# Choosing a Gaussian width at fixed cutoff

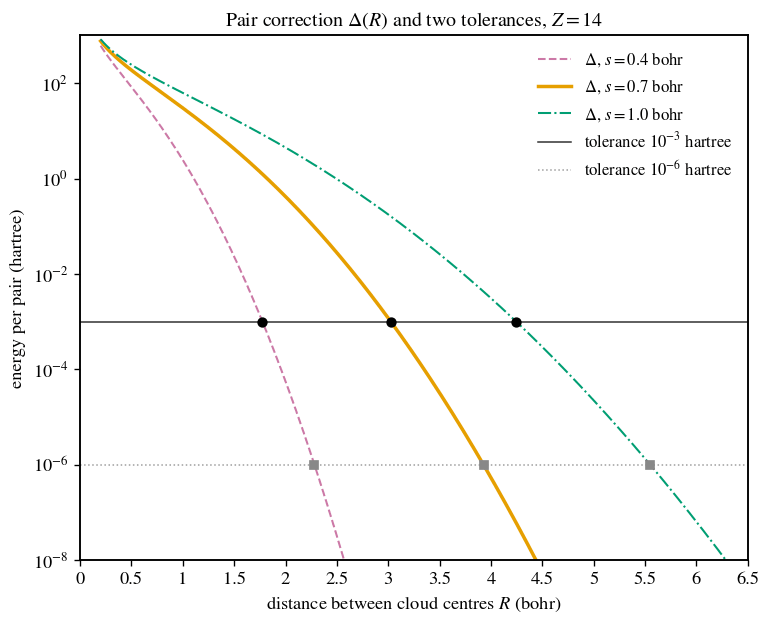

An electrostatics scheme replaces point charges by equal, rigid Gaussian clouds, $\rho\propto e^{-r^2/s^2}$, in free space. A sum over near pairs restores the missing energy

$$\Delta(R)=\frac{Z^2}{R}\,\mathrm{erfc}\!\left(\frac{R}{\sqrt2\,s}\right),$$

drawn here for an illustrative charge $Z=14$.

Your code uses $s=0.7$ bohr and drops pairs beyond the black dot on the orange curve. You now want every dropped pair to contribute at most $10^{-6}$ hartree, **with the cutoff distance unchanged**. Which is the widest of these clouds that you can use?

- **A.** 0.35 bohr
- **B.** 0.49 bohr
- **C.** 0.53 bohr
- **D.** 0.91 bohr

## Answer: C

Along either tolerance line, the marked cutoffs grow almost in proportion to $s$. On the orange curve, the grey square lies about 1.3 times as far out as the black dot, so bringing it back to the dot's distance needs $s$ near $0.7/1.3\approx0.54$ bohr. That is slightly too wide, because the prefactor $Z^2/R$ is larger at the dot than at the square. Solving $\Delta=10^{-6}$ hartree at the dot's distance gives $s\approx0.535$ bohr, so 0.53 bohr passes.

The pair list keeps its length, so the smooth part pays. If the grid spacing scales with $s$, the number of points rises by $(0.7/0.53)^3\approx2.3$, for a tolerance a thousand times tighter.

**Why not A?** Halving $s$ assumes that cutoff distance is proportional to the exponent of the tolerance, 3 against 6. The curves steepen downwards, so later decades cost less distance. This width is safe, but it needs 8 times the original grid points.

**Why not B?** Dividing by $\sqrt2$ respects the Gaussian decay but counts decades from 1 hartree. The decay is measured from $Z^2/R$, which is tens of hartree at this cutoff, so three further decades are a smaller relative change. This cloud is also safe, but narrower than necessary.

**Why not D?** This applies the factor 1.3 in the wrong direction. A wider cloud moves the crossing outwards, and the dropped pairs would then exceed even the old tolerance.